# Partial sums for the total soft-photon energy

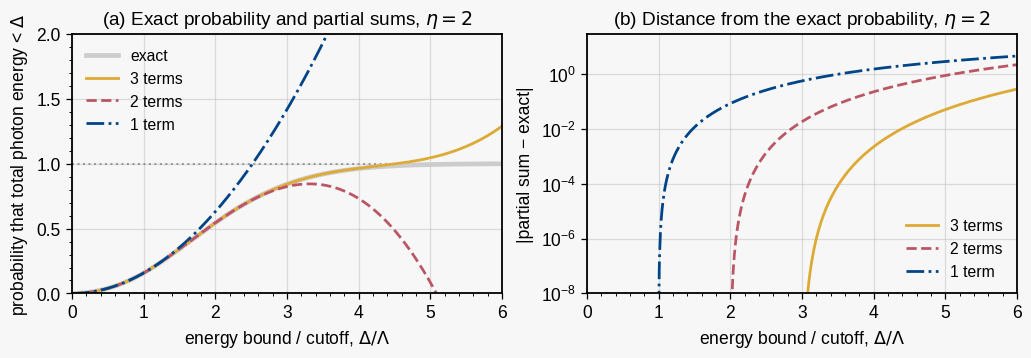

**What is drawn.** Two panels share the same horizontal axis, the bound Δ on the total photon energy divided by the cutoff Λ, from 0 to 6. The radiation is a Poisson process with mean spectrum $\eta\,d\omega/\omega$ that ends sharply at Λ. Here $\eta=2$, far above the 0.05 or so of a 250 MeV electron scattering from carbon, so that events with several photons matter.

Panel (a) has a linear vertical axis from 0 to 2, with a dotted line at 1. A broad light-grey curve, the exact probability, rises from zero like a parabola, bends over and levels off just under the dotted line. Three partial sums of a series lie on it at first and leave it one after another:

- The blue dash-dotted curve (one term) is the pure power law. It leaves upward, crosses 1 near 2.5 and exits through the top.
- The salmon dashed curve (two terms) leaves downward, peaks near 3.3 and falls back to zero just after 5.
- The solid yellow curve (three terms) leaves upward again, passes 1 near 4.5 and ends near 1.3.

Panel (b) shows the distance of each sum from the exact curve on a logarithmic axis that starts at $10^{-8}$. Each curve shoots up almost vertically from the bottom edge, then flattens. The three starting points, from blue to salmon to yellow, sit next to successive whole numbers.

**Why whole numbers.** The power law $x^\eta$, with $x=\Delta/\Lambda$, is what results if the spectrum continues above Λ while the no-photon factor covers only the modes below it. It therefore adds weight for configurations that contain forbidden photons, and nothing keeps it under 1. The later terms remove this weight by inclusion and exclusion. A configuration with $m$ forbidden photons is counted

$$1-m+\binom{m}{2}-\dots$$

times. With one term, every such configuration counts $+1$. With two terms, those with $m=1$ cancel, but those with $m=2$ count $-1$, which is why the dashed curve dives. With three terms, the first survivors have $m=3$ and count $+1$ again.

Each forbidden photon costs more than Λ, so $n$ of them cannot fit into a total below $n\Lambda$. The sum of $n$ terms is therefore exact, not merely accurate, up to $\Delta=n\Lambda$. In panel (b) the error to the left of each rise is zero, which a logarithmic axis cannot show.

**How fast the error grows.** Between $x=n$ and $x=n+1$ only one omitted term is active. Replacing the spectral factor $1/y$ of each forbidden photon ($y=\omega/\Lambda>1$) by its largest value, 1, gives

$$|\text{error}|\le \frac{e^{-\gamma_E\eta}\,\eta^{n}}{n!\;\Gamma(\eta+n+1)}\,(x-n)^{\eta+n},$$

where $\gamma_E=0.5772$ is Euler's constant. The bound becomes exact as $x\to n$. For $\eta=2$ the powers are 3, 4 and 5, so each further term makes the departure gentler as well as later. This explains why the curves in panel (a) seem to part well after the whole numbers.

To test it, take one term at $x=1.5$. The bound is $0.105\times0.5^3=0.013$. Find the blue curve at 1.5 in panel (b): it should lie slightly below this value, because the real factor $1/y$ is less than 1.

**A new case.** Let $\eta=1$ and $\Delta=2.5\Lambda$. Three terms give the exact probability, since three forbidden photons would need more than 3Λ. If you stop at two, the error is at most

$$\frac{e^{-\gamma_E}}{2!\;\Gamma(4)}\,(0.5)^3=\frac{0.5615}{12}\times0.125\approx0.006.$$

The number of terms needed for an exact result depends only on Δ/Λ; the coupling η sets the price of stopping early. The rule does rely on the sharp edge at Λ. With a smooth exponential cutoff there is no energy at which photons become forbidden, and the whole-number thresholds disappear.